Why does bias-temperature degradation saturate when hydrogen cannot leave the gate, and at what level?

I am modelling a transistor with a 100 nm polysilicon gate capped by SiN. In the reaction-diffusion picture, stress breaks Si–H bonds at the channel interface and the freed hydrogen diffuses away. If I treat the cap as a wall that reflects hydrogen at a distance L, the density of broken bonds is supposed to level off after a time of about L²/D, at

N = √(kf N₀ L/kr) for atomic H,

N = [2 K₂ L (kf N₀/kr)²]^(1/3) for H₂.

Where do these come from? Why does D set the time but drop out of the plateau, and what is the 2 doing in the second formula? I would like two derivations that do not lean on each other, and I would like to know what each one assumes.

Answer

The two plateau formulas hold when a small fraction of the bonds is broken. The final approach to the plateau is exponential, and its time constant is of order L²/D when the interface reaction is fast compared with diffusion across the layer. Route A below gets this by solving the kinetic equations. Route B minimises a free energy and finds the time from a balance of dissipation, without solving the diffusion equation.

MODEL AND NOTATION

The interface is the plane x = 0, the cap is the plane x = L, and nothing varies along these planes. The layer between them is homogeneous and has no hydrogen traps. The gate oxide is taken to store no hydrogen and to offer no resistance to its passage, so L is the gate thickness. No hydrogen crosses the cap or enters the substrate. At t = 0 all bonds are intact and the layer holds no free hydrogen. These premises define a model gate.

The symbols are:

N₀, the number of Si–H bonds per unit area before stress;
N, the number of broken bonds per unit area, with plateau value N∞;
h and m, the numbers of H atoms and of H₂ molecules per unit volume;
kf, the breaking rate of one intact bond (1/time);
kr, the repassivation coefficient, so that one broken bond is repaired at the rate kr h (volume/time);
K₂, the equilibrium constant of 2H ⇌ H₂, defined by m = K₂h² (a volume);
D, the diffusion coefficient of the species that carries the hydrogen.

Temperature and bias are constant, and kf, kr, K₂ and D do not depend on N or on time. The hydrogen is neutral, so it does not drift in the field.

To treat both cases together, let the carrier contain s hydrogen atoms and have concentration c. For atoms s = 1, c = h and K₁ = 1. For molecules s = 2 and c = m. In both cases equilibrium means c = Kₛ h^s. Five abbreviations will be used:

θ = N∞/N₀, the broken fraction on the plateau;
b = s/(1 − θ);
R = kf (N₀ − N∞), the rate per unit area at which bonds break on the plateau;
tD = L²/D, the diffusion time;
tR = N∞/R, the reaction time.

ROUTE A: THE KINETIC EQUATIONS

A1. Equations

Bonds break and are repaired according to

dN/dt = kf (N₀ − N) − kr N h(0,t).   (1)

The carrier obeys the diffusion equation

∂c/∂t = D ∂²c/∂x².   (2)

For molecules we take the conversion between H and H₂ at the interface to be in equilibrium at each instant, and we leave the free atoms out of the storage and transport of hydrogen. For either carrier, then,

c(0,t) = Kₛ h(0,t)^s.   (3)

Each broken bond sends one atom into the layer, each carrier takes s atoms, and the cap reflects:

−sD ∂c/∂x = dN/dt at x = 0,   ∂c/∂x = 0 at x = L.   (4)

A2. Conservation

Integrate (2) over the layer and insert (4). The time derivative of s∫c dx equals dN/dt. Both quantities start from zero, so at all times

N = s ∫₀ᴸ c dx.   (5)

A3. The stationary state

With ∂c/∂t = 0, equation (2) makes c linear in x, and the condition at the cap makes its slope zero. The hydrogen is therefore uniform, and (5) fixes its concentration. Setting dN/dt = 0 in (1) fixes the concentration of atoms at the interface:

c∞ = N∞/(sL),   h∞ = kf (N₀ − N∞)/(kr N∞).   (6)

Insert both into (3) and multiply by sL N∞^s:

N∞^(s+1) = s Kₛ L [kf (N₀ − N∞)/kr]^s.   (7)

As N∞ runs from 0 to N₀, the left side rises from zero and the right side falls to zero, so there is one root in this interval. For θ ≪ 1, replace N₀ − N∞ by N₀. The plateaus for atoms and for molecules become

Nₐ = √(kf N₀ L/kr),   (8)

Nₘ = [2 K₂ L (kf N₀/kr)²]^(1/3).   (9)

The 2 in (9) is the s of equation (5): one molecule accounts for two broken bonds. D is absent because a uniform profile carries no flux, whatever the value of D.

Comparing (7) with (8) and (9) gives the effect of the replacement: N∞ = Nₐ (1 − θ)^(1/2) for atoms and N∞ = Nₘ (1 − θ)^(2/3) for molecules. The short formulas therefore lie above the root of (7), by the fractions θ/2 and 2θ/3 to first order in θ.

A4. The approach to the plateau

Write N = N∞ + δN and c = c∞ + δc, and keep terms of first order. On the plateau both terms on the right of (1) have the magnitude R. Equation (3) gives δh/h∞ = δc/(s c∞) = L δc/N∞ at the interface. Equation (1) then reads

d(δN)/dt = −R [δN/(N₀ − N∞) + δN/N∞ + L δc(0,t)/N∞],

or, with the abbreviations above,

tR d(δN)/dt = −δN/(1 − θ) − L δc(0,t).   (10)

A mode that satisfies (2) and has zero slope at the cap is

δc = A cos[z(1 − x/L)] exp(−t/τ),   τ = tD/z².

By (5), the accompanying change in the number of broken bonds is

δN = s A L (sin z/z) exp(−t/τ).

Put both into (10) and divide by −δN/s. The result is the condition on z:

z cot z = s (tR/tD) z² − b.   (11)

Every such mode decays. To see this, use the partial-fraction series

z cot z = 1 − 2 Σ z²/(n²π² − z²),   n = 1, 2, 3, …

If z² has a nonzero imaginary part, the imaginary part of this series has the opposite sign, while that of the right side of (11) has the same sign. So z² is real. If z² is negative or zero, put z = iy. The left side is then y coth y, which is at least 1, and the right side is negative. So z² is positive, and with it τ.

On 0 < z < π the left side of (11) falls from 1 to −∞ and the right side rises from −b. There is one root in this interval, and it gives the longest time constant. From here on τ means that time constant.

A5. Fast and slow reactions

For tR ≪ tD and θ ≪ 1, equation (11) becomes tan z = −z/s. Its first positive roots give

atoms: z = 2.029,   τ = 0.243 L²/D,

molecules: z = 2.289,   τ = 0.191 L²/D.   (12)

In one interval L²/D the slowest mode shrinks by the factor exp(z²), which is 61 for atoms and 190 for molecules. This is the sense in which growth stops after about L²/D.

For tR ≫ tD at fixed b the root is small and z cot z tends to 1. Equation (11) then gives

τ = s tR/(1 + b),   (13)

which for θ ≪ 1 is tR/2 for atoms and 2tR/3 for molecules. In this limit the time does not depend on D.

ROUTE B: FREE ENERGY AND DISSIPATION

B1. Counting states

Treat the bonds and the layer as a closed system in contact with a heat bath, at fixed bias. Measure energies in units of kB T, with kB Boltzmann's constant and T the temperature, and take a hydrogen atom in its bond as the zero.

The bonds are identical and independent. The number of ways to choose the broken ones is a binomial coefficient, and Stirling's formula turns it into the free energy per unit area

N ln(N/N₀) + (N₀ − N) ln(1 − N/N₀).

Free atoms and molecules form ideal dilute solutions. Let them have n₁ and n₂ sites per unit volume, and free energies ε₁ and ε₂ per particle on a site. With both species present and with arbitrary profiles h(x) and m(x), the total free energy per unit area is

F = N ln(N/N₀) + (N₀ − N) ln(1 − N/N₀)
    + ∫₀ᴸ h [ln(h/n₁) − 1 + ε₁] dx
    + ∫₀ᴸ m [ln(m/n₂) − 1 + ε₂] dx.   (14)

The barrier enters as a constraint. Every atom that has left a bond is somewhere in the layer:

∫₀ᴸ (h + 2m) dx = N.   (15)

B2. The minimum

F is strictly convex in N, h and m, and the constraint is linear, so a stationary point is the unique minimum. Introduce a multiplier μ and vary F − μ[∫(h + 2m) dx − N] with respect to h(x), m(x) and N:

h = n₁ exp(μ − ε₁),
m = n₂ exp(2μ − ε₂),
N/(N₀ − N) = exp(−μ).   (16)

The multiplier is the chemical potential per hydrogen atom. It is a single number, so h and m are uniform. Eliminating it leaves two laws of mass action:

h N/(N₀ − N) = n₁ exp(−ε₁),

m/h² = (n₂/n₁²) exp(2ε₁ − ε₂).

The second constant is K₂ by definition. The first is identified by detailed balance: in equilibrium, bonds break as often as they are repaired, so n₁ exp(−ε₁) = kf/kr.

The constraint now reads N∞ = L(h + 2K₂h²), with h = kf N₀ (1 − θ)/(kr N∞). Multiplying by N∞² gives

N∞³ = (kf N₀ L/kr)(1 − θ) N∞ + 2 K₂ L (kf N₀/kr)² (1 − θ)².   (17)

The first term on the right comes from the hydrogen stored as atoms and the second from the hydrogen stored as molecules. The ratio of the second to the first is 2K₂h.

Take θ ≪ 1. For 2K₂h ≪ 1 the first term dominates and N∞² = kf N₀ L/kr, which is (8). For 2K₂h ≫ 1 the second dominates and N∞³ = 2 K₂ L (kf N₀/kr)², which is (9). Between these limits the plateau is the positive root of N∞³ = Nₐ² N∞ + Nₘ³.

B3. The free energy stored in a small deviation

For the time constant, keep a single carrier, with equilibrium concentration c∞ = N∞/(sL). Let ξ = x/L, and let u(ξ,t) be the excess number of hydrogen atoms per unit area, relative to equilibrium, that lie between the plane ξ and the cap. A prime denotes ∂/∂ξ and a dot denotes ∂/∂t. This definition and the constraint give

u(1) = 0,   u(0) = δN,   δc = −u′/(sL).

Expand F about its minimum. The first-order terms cancel under the constraint. In second order the bonds contribute δN²/[2N∞(1 − θ)] and the carriers contribute ∫δc² dx/(2c∞). Their sum is

ΔF = Q[u]/(2sN∞),   Q[u] = b u(0)² + ∫₀¹ u′² dξ.   (18)

B4. The rate of dissipation

Nothing crosses the cap, so the hydrogen beyond a plane changes through the flux across that plane. The flux of carriers is therefore J = u̇/s. By the Einstein relation the mobility of a carrier is D in our energy units. Driving a flux J takes a force J/(Dc∞) on each carrier and dissipates J²/(Dc∞) per unit volume and time.

At the interface, let a be the drop in free energy when one bond breaks. Detailed balance makes the ratio of the breaking rate to the repair rate exp(a). For small a the net rate is u̇(0) = Ra, and the dissipation per unit area is a u̇(0) = u̇(0)²/R. The conversion between H and H₂ is taken to dissipate nothing. Adding the layer and the interface gives

P = W[u̇]/(sN∞),   W[u] = tD ∫₀¹ u² dξ + s tR u(0)².   (19)

The stored free energy falls at the rate at which it is dissipated: −dΔF/dt = P. For a mode proportional to exp(−t/τ), this says Q/τ = W/τ², or τ = W/Q. Linear relaxation with symmetric (Onsager) coefficients is governed by the two positive quadratic forms Q and W, so Rayleigh's principle applies. The longest time constant is

τ = maximum of W[u]/Q[u] over all u with u(1) = 0.   (20)

B5. Bounds on the time

Any trial function gives a lower bound. The choice u = 1 − ξ, which is a uniform excess of hydrogen, has Q = 1 + b and W = tD/3 + s tR.

For an upper bound, write u(ξ) once as −∫u′ dξ taken from ξ to 1, and once as u(0) + ∫u′ dξ taken from 0 to ξ. The Cauchy–Schwarz inequality gives

u(ξ)² ≤ (1 − ξ) × (integral of u′² from ξ to 1),

u(ξ)² ≤ (1/b + ξ) × (b u(0)² + integral of u′² from 0 to ξ).

Divide each line by the first factor on its right and add the two. The right sides sum to Q, so

u(ξ)² ≤ Q (1 − ξ)(1 + bξ)/(1 + b).

Hence u(0)² ≤ Q/(1 + b), and integration gives ∫₀¹ u² dξ ≤ Q (3 + b)/[6(1 + b)]. Inserting these into W encloses the time constant:

(tD/3 + s tR)/(1 + b) ≤ τ ≤ [(3 + b) tD/6 + s tR]/(1 + b).   (21)

For tR ≪ tD and θ ≪ 1, τ lies between 1/6 and 1/3 of L²/D for atoms, and between 1/9 and 5/18 of L²/D for molecules. This establishes the scale L²/D without the mode shapes. For tR ≫ tD at fixed b, the two bounds close on s tR/(1 + b), which is (13).

A curved trial function sharpens the fast-reaction value. Put tR = 0 and b = s, and take u = (1 − ξ)[1 + (s + 1)ξ]. For atoms W = 4tD/5 and Q = 10/3. For molecules W = 17tD/15 and Q = 6. The quotients are

atoms: 6tD/25 = 0.240 L²/D,

molecules: 17tD/90 = 0.189 L²/D.

Both lie below the values in (12), as (20) requires, by 1.2 % for atoms and 1.0 % for molecules.

WHAT EACH ROUTE ASSUMES

Both routes use the closed, homogeneous, trap-free layer, neutral hydrogen, constant coefficients, and no free hydrogen at the start. Both need θ ≪ 1 to reach the short formulas (8) and (9), and tR ≪ tD to make the time a fixed multiple of L²/D. Both obtain τ from small deviations, so τ describes the final approach to the plateau.

Route A assumes the rate law (1), Fick's law with a constant D, and a single carrier. For molecules it also assumes the interface equilibrium (3) at each instant. It uses no free energy, so kf and kr may be any positive constants, whether or not they derive from a thermal equilibrium. From these premises it proves that there is one stationary state and that the modes around it decay, and it gives their time constants through (11). The uniform profile is a result of this route.

Route B assumes that the stressed system has a thermal equilibrium, that the bias enters through the constant free energies in (14), and that the system moves to the minimum of F, as the second law requires. It assumes independent bonds and ideal dilute solutions, and it needs detailed balance to express the answer through kf/kr. Its plateau uses no law of transport. That plateau is therefore unchanged if D varies with position or if the conversion between H and H₂ is slow, provided the hydrogen can reach the whole layer and the conversion does take place. It also covers mixtures of atoms and molecules, and supplies the criterion 2K₂h for choosing between (8) and (9). For the time constant, Route B adds a single carrier, linear response, the Einstein relation with a constant D, and conversion without dissipation.

The premise of perfect reflection can be examined with the equations of Route A. Let the cap pass a flux v c(L), with any v > 0. In a stationary state the flux is the same at every plane, and it vanishes at x = 0 because dN/dt = 0. Then c(L) = 0 and the profile is flat, so c = 0 throughout, and (1) gives N = N₀. A stationary state with intact bonds thus requires v = 0 in this model.

NUMBERS FOR THE MODEL GATE

Take L = 100 nm and the following assumed parameters:

N₀ = 5 × 10¹² cm⁻²,
kf = 0.01 s⁻¹,
kr = 10⁻¹⁵ cm³/s,
K₂ = 10⁻¹³ cm³,
D = 10⁻¹³ cm²/s for either carrier.

The results belong to this model and are not properties of polysilicon or SiN. The diffusion time is tD = 1000 s.

With atoms as the carrier and no molecules formed, (8) gives 2.236 × 10¹⁰ cm⁻² and the root of (7) is 2.231 × 10¹⁰ cm⁻², so θ = 0.45 %. The reaction time is tR = 0.448 s. Equation (11) gives τ = 243 s, inside the bounds of 167 s and 333 s from (21).

With molecules as the carrier, (9) gives 1.710 × 10¹¹ cm⁻² and the root of (7) is 1.672 × 10¹¹ cm⁻², so θ = 3.3 %. Here tR = 3.46 s and τ = 190 s, inside the bounds of 111 s and 278 s. Keeping the free atoms as well, through (17), raises the plateau to 1.681 × 10¹¹ cm⁻². There 2K₂h = 57, so the molecules hold most of the released hydrogen.

In both cases θ ≪ 1 and tR ≪ tD, so the conditions for (8), (9) and (12) are met.

Finally, divide both kf and kr by an assumed factor of 10⁵ in the atomic case. The plateau stays where it was, because (7) contains the two coefficients through their ratio. The reaction time grows to 4.48 × 10⁴ s, and (11) gives τ = 2.25 × 10⁴ s. That is 22.5 times L²/D, and within 1 % of the slow-reaction value (13). Two model gates with the same L, the same D and the same plateau can therefore saturate on different time scales, and the ratio tR/tD decides whether (12) or (13) applies.

Where does diffusion stop setting the saturation time? The plot shows τ/tD from (11) and its bounds (21) against tR/tD for atoms, with kf and kr scaled together so that θ stays at 0.45 %, and with the two gates just described marked. For a fast reaction τ stays near 0.243 tD, between the bounds; it turns upward around tR/tD = 0.5, where (12) and (13) cross, and for a slow reaction all three curves merge into (13), which does not depend on D.

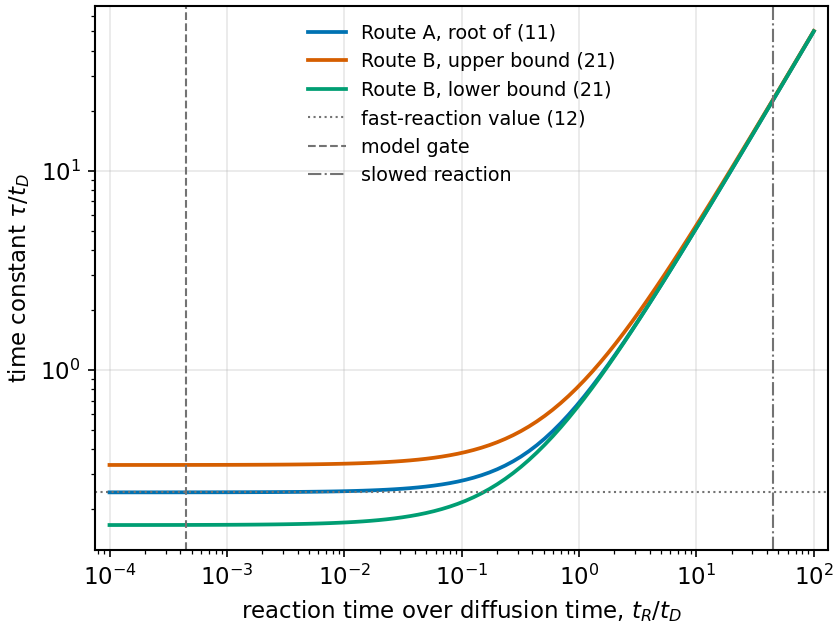

